# Which edge wavelengths does a plasma etch smooth, and which does it roughen?

**Question.** I have lines made from a PS-b-PMMA film, 30 nm thick and annealed at 500 K. The PMMA has been removed, and the PS lines then spend 20 s in an argon-oxygen plasma while the pattern is transferred. I describe the etch by an edge relaxation rate $\nu k^2$ plus white noise of strength $\Gamma$. Part of the roughness should shrink and part should grow. Where is the dividing wavelength, does it move if I etch longer, and is it the same for line width and line position?

---

**Answer.** For an edge whose initial roughness has variance $\sigma_0^2$ and an exponential correlation of length $\xi$, the dividing wavelength is

$$\lambda_c=2\pi\xi\sqrt{\frac{4\nu\sigma_0^2}{\Gamma\xi}-1},\qquad 4\nu\sigma_0^2>\Gamma\xi .$$

Shorter waves are smoothed and longer waves are roughened. Etch time does not enter. Width and position have different dividing wavelengths if the two edges of a line are correlated. The seven problems below build this up and then put numbers in.

**Conventions.** The line runs along $y$, and $h(y,t)$ is the displacement of one edge along $x$, measured from its mean position. A uniform lateral etch rate therefore drops out. For a periodic length $L$,

$$h_k=\int_0^L h\,e^{-iky}\,dy,\qquad P(k)=\frac{\langle|h_k|^2\rangle}{L},\qquad \lambda=\frac{2\pi}{|k|}.$$

As $L\to\infty$ the variance is $\sigma^2=\int_{-\infty}^{\infty}P(k)\,dk/2\pi$. This is a two-sided spectrum, and $P$ has the unit of length cubed.

## Problem 1: the roughness that the copolymer hands over

During the anneal, the PS/PMMA interface has tension $\gamma$ in a film of thickness $H$. The neighbouring domains hold it in place with a harmonic stiffness $K$ per unit interface area. Slopes are small, and $h$ does not vary through the film. Find the equilibrium spectrum at temperature $T$ and its variance.

**Solution.** An edge element $dy$ has interface area $H\sqrt{1+h'^2}\,dy$. To second order in the slope, the energy above that of a straight edge is

$$E=\frac H2\int_0^L\left(\gamma h'^2+Kh^2\right)dy .$$

Because $h$ is real, $h_{-k}=h_k^*$, so $k$ and $-k$ form one pair. With $h_k=a+ib$, the pair contributes $h=(2/L)(a\cos ky-b\sin ky)$. Inserting this gives

$$E_k=\frac HL(\gamma k^2+K)(a^2+b^2).$$

There are two independent quadratic terms. Classical equipartition gives each an average energy $k_BT/2$, so $\langle E_k\rangle=k_BT$. Hence

$$P_0(k)=\frac{k_BT}{H(\gamma k^2+K)}=\frac{A}{k^2+\kappa^2},\qquad A=\frac{k_BT}{\gamma H},\quad \kappa^2=\frac K\gamma .$$

The variance is

$$\sigma_0^2=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\frac{A}{k^2+\kappa^2}=\frac{A}{2\kappa}.$$

The Fourier transform of this spectrum is $\sigma_0^2e^{-\kappa|y|}$, so $\xi=1/\kappa$ is the correlation length. I take this spectrum to be frozen in on cooling and left unchanged by the PMMA removal. It is then the starting point of the etch.

## Problem 2: one mode during the etch

The edge obeys

$$\partial_t h=\nu\,\partial_y^2h+\eta,\qquad \langle\eta(y,t)\eta(y',t')\rangle=\Gamma\,\delta(y-y')\,\delta(t-t'),$$

with constant $\nu>0$ and $\Gamma>0$. The noise has zero mean and is independent of the initial edge. Find $P(k,t)$.

**Solution.** Two derivatives along $y$ become a factor $-k^2$:

$$\dot h_k=-\nu k^2h_k+\eta_k,\qquad \langle\eta_k(t)\eta_k^*(t')\rangle=L\,\Gamma\,\delta(t-t').$$

The solution of this linear equation is

$$h_k(t)=h_k(0)e^{-\nu k^2t}+\int_0^te^{-\nu k^2(t-u)}\eta_k(u)\,du .$$

Take the squared modulus and average. The cross terms vanish because the noise has zero mean and is independent of $h_k(0)$. In the double noise integral, the delta function removes one integration:

$$P(k,t)=P_0(k)e^{-2\nu k^2t}+\Gamma\int_0^te^{-2\nu k^2(t-u)}du .$$

For $k\ne0$ this becomes

$$P(k,t)=P_0(k)e^{-2\nu k^2t}+\frac{\Gamma}{2\nu k^2}\left(1-e^{-2\nu k^2t}\right).$$

The amplitude decays at the rate $\nu k^2$ and the power at twice that rate, which is where the 2 comes from. The noise convention matters too. If the correlator is written with $2\Gamma$ in place of $\Gamma$, then $\Gamma$ must be doubled in every formula here. At $k=0$ nothing relaxes, and the integral gives $P(0,t)=P_0(0)+\Gamma t$.

## Problem 3: better or worse?

For which modes is $P(k,t)<P_0(k)$? Does the answer depend on $t$?

**Solution.** Subtract the initial spectrum and collect terms:

$$P(k,t)-P_0(k)=\left(1-e^{-2\nu k^2t}\right)\left[\frac{\Gamma}{2\nu k^2}-P_0(k)\right].$$

For $t>0$ and $k\neq0$ the first factor is positive. The sign is therefore that of the bracket, and the mode improves exactly when

$$k^2P_0(k)>B,\qquad B=\frac{\Gamma}{2\nu}.$$

Time sets how far a mode has moved towards its stationary value $B/k^2$, but not the direction in which it moves. A mode with $P_0=B/k^2$ keeps its power throughout the etch. So a longer etch at the same $\nu$ and $\Gamma$ does not shift the dividing wavelength.

Note that $B$ is a length. It measures how strongly the plasma roughens relative to how strongly it smooths.

## Problem 4: the crossover wavelength

Insert the copolymer spectrum from Problem 1. Find the crossover, say which side is smoothed, and state when a crossover exists.

**Solution.** The quantity to compare with $B$ is

$$k^2P_0(k)=A\,\frac{k^2}{k^2+\kappa^2}.$$

It rises steadily from 0 at $k=0$ towards $A$ as $k\to\infty$, without reaching $A$. There are two cases.

* **$B<A$.** The curve crosses $B$ once. Setting $Ak_c^2=B(k_c^2+\kappa^2)$ gives
$$k_c=\kappa\sqrt{\frac{B}{A-B}},\qquad \lambda_c=2\pi\xi\sqrt{\frac AB-1}.$$
Modes with $k>k_c$, that is $\lambda<\lambda_c$, are smoothed. Modes with $\lambda>\lambda_c$ are roughened.
* **$B\ge A$.** No mode satisfies the condition, and every wavelength gets rougher.

In the parameters of the anneal and the etch,

$$\lambda_c=2\pi\sqrt{\frac{\gamma}{K}}\,\sqrt{\frac{2\nu k_BT}{\Gamma\gamma H}-1}.$$

Alternatively, use $A=2\sigma_0^2/\xi$ from Problem 1. This gives the formula at the top of the answer, which needs $\sigma_0$ and $\xi$ but neither $\gamma$ nor $K$.

The finite crossover comes from the stiffness $K$. With $K=0$ the initial spectrum would be $A/k^2$, which has the same shape as the stationary etch spectrum $B/k^2$. All modes with $k\ne0$ would then improve together for $A>B$, or worsen together for $A<B$. The neighbouring domains hold down the long waves of the copolymer edge. The etch equation has no such restoring term, so its noise can build those waves up.

## Problem 5: the total roughness and the best etch time

Some modes shrink while others grow. Find the total variance $\sigma^2(t)$, integrated over all wavelengths, and the time at which it is smallest.

**Solution.** Let $a=2\nu t$. The surviving initial part is

$$I(a)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\frac{A\,e^{-ak^2}}{k^2+\kappa^2}.$$

Multiplying by $e^{-a\kappa^2}$ before differentiating cancels the denominator:

$$\frac{d}{da}\left(e^{-a\kappa^2}I\right)=-\frac{A}{2\pi}e^{-a\kappa^2}\sqrt{\frac{\pi}{a}} .$$

Integrate from 0, where $I=A/2\kappa$, with the substitution $a=z^2$. The result is

$$I=\frac{A}{2\kappa}\,e^{a\kappa^2}\operatorname{erfc}(\kappa\sqrt a).$$

The noise part $J$ obeys $dJ/da=(B/2\pi)\sqrt{\pi/a}$ with $J(0)=0$, so $J=B\sqrt{a/\pi}$. With $x=\kappa\sqrt{2\nu t}$ and $r=B/A$, the sum is

$$\frac{\sigma^2(t)}{\sigma_0^2}=V(x)=e^{x^2}\operatorname{erfc}x+\frac{2r}{\sqrt\pi}\,x .$$

Its derivative is

$$V'(x)=\frac{2}{\sqrt\pi}\left[g(x)-(1-r)\right],\qquad g(x)=\sqrt\pi\,x\,e^{x^2}\operatorname{erfc}x .$$

To see how $g$ behaves, write $\operatorname{erfc}$ as an integral over $z>x$ and substitute $z=x+v/2x$:

$$g(x)=\int_0^\infty e^{-v-v^2/4x^2}\,dv .$$

The integrand grows with $x$ at every $v>0$, so $g$ rises steadily from 0 to 1. For $r<1$ there is thus one minimum, at

$$g(x_*)=1-r,\qquad t_*=\frac{x_*^2}{2\nu\kappa^2}.$$

Before $t_*$ the total roughness falls, and after it the roughness rises. For $r\ge1$ it rises from the start. The condition $r<1$ is the same as $B<A$: a best etch time exists exactly when a crossover wavelength exists.

## Problem 6: line width and line position

A line has edges $h_1$ and $h_2$, both measured along $+x$. Each has the initial spectrum $P_0$, and their cross spectrum is $\langle h_{1,k}h_{2,k}^*\rangle/L=cP_0$ with a real constant $-1<c<1$. The etch noises on the two edges are independent, with equal $\nu$ and $\Gamma$. Find the crossovers for the width change $w=h_2-h_1$ and the centre displacement $m=(h_1+h_2)/2$.

**Solution.** Both combinations obey the edge equation with the same $\nu$. Their initial spectra and noise strengths are

| Quantity | Initial spectrum | Noise strength |
|---|---|---|
| width $w$ | $2(1-c)P_0$ | $2\Gamma$ |
| centre $m$ | $(1+c)P_0/2$ | $\Gamma/2$ |

Dividing each initial spectrum by its noise strength shows that $A$ is replaced by $(1-c)A$ for the width and by $(1+c)A$ for the centre:

$$\lambda_w=2\pi\xi\sqrt{\frac{(1-c)A}{B}-1},\qquad \lambda_m=2\pi\xi\sqrt{\frac{(1+c)A}{B}-1},$$

each valid while its root is real and positive. For $c=0$ both equal the single-edge result. For $c>0$ the edges initially move together. The width then starts with less roughness for the etch to remove, and its crossover lies at a shorter wavelength than that of the centre.

## Problem 7: PS-b-PMMA lines in argon-oxygen plasma

Apply the results to the film in the question. The model needs these assumed parameters:

* interface tension $\gamma=$ 0.001 J/m² at the anneal temperature;
* correlation length $\xi=$ 10 nm;
* etch relaxation $\nu=$ 2 nm²/s;
* etch noise $\Gamma=$ 0.2 nm³/s;
* edge correlation $c=$ 0.5.

Find the crossover, the change at four wavelengths, and the total roughness after the etch.

**Solution.** The two lengths to compare are

$$A=\frac{k_BT}{\gamma H},\qquad B=\frac{\Gamma}{2\nu}.$$

They come to $A=$ 0.230 nm and $B=$ 0.0500 nm. Since $B<A$, a crossover exists, and Problem 4 gives

**$\lambda_c=$ 119 nm.**

Problem 2 gives the single-edge spectrum before and after 20 s of plasma:

| $\lambda$ (nm) | $P_0$ (nm³) | $P$ after etch (nm³) | Effect |
|---|---|---|---|
| 40 | 6.64 | 2.67 | smoothed |
| 80 | 14.2 | 11.8 | smoothed |
| 160 | 19.9 | 21.4 | roughened |
| 320 | 22.2 | 25.4 | roughened |

The change of sign falls between the second and third rows, on either side of $\lambda_c$.

Problem 3 showed that a longer etch does not shift the dividing wavelength, and the single-edge spectra before the etch, after 20 s and after 60 s illustrate this. They are drawn for $A=$ 0.230 nm, $\xi=$ 10 nm, $\nu=$ 2 nm²/s and $\Gamma=$ 0.2 nm³/s. All three curves meet at $\lambda_c$, and the longer etch lies further below the initial spectrum on the short-wave side and further above it on the long-wave side.

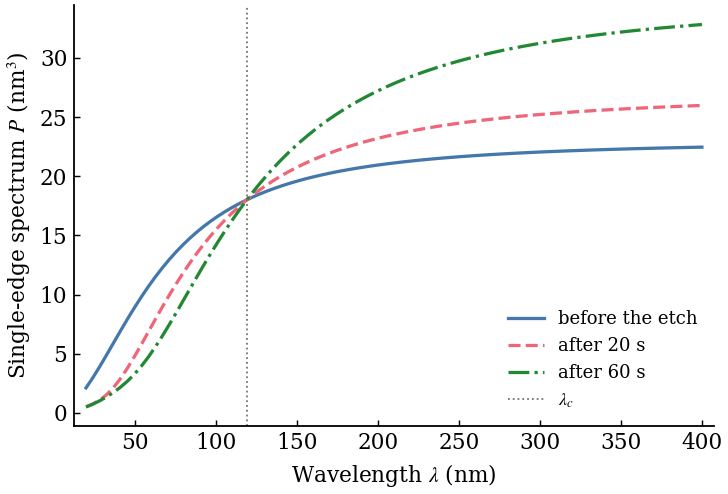

For the total roughness, Problem 1 gives an initial $\sigma_0=$ 1.07 nm. The etch corresponds to $x=$ 0.894, and Problem 5 gives $\sigma=$ 0.883 nm afterwards. The total has gone down although the long waves have gone up, so a single $\sigma$ hides the damage at long wavelengths.

Solving $g(x_*)=1-r$ gives $x_*=$ 1.10 and a best etch time $t_*=$ 30.1 s, with $\sigma=$ 0.879 nm. The etch in the question stops before this minimum. Running on to $t_*$ would lower the total a little further, while every wave longer than $\lambda_c$ would continue to grow.

With the assumed edge correlation, the crossover is $\lambda_w=$ 71.7 nm for the width and $\lambda_m=$ 153 nm for the centre. Waves between these two values become smoother in line position and rougher in line width.

Finally, the crossover disappears when $B$ reaches $A$, that is at $\Gamma=2\nu A=$ 0.920 nm³/s for the same $\nu$. From that noise strength upwards, the plasma roughens a single edge at every wavelength.

These numbers belong to the model with the assumed parameters. To apply it to your own lines, fit $\sigma_0$ and $\xi$ to the edge spectrum before the etch, fit $\nu$ and $\Gamma$ to the change of the spectrum during it, and insert all four in the formula at the top.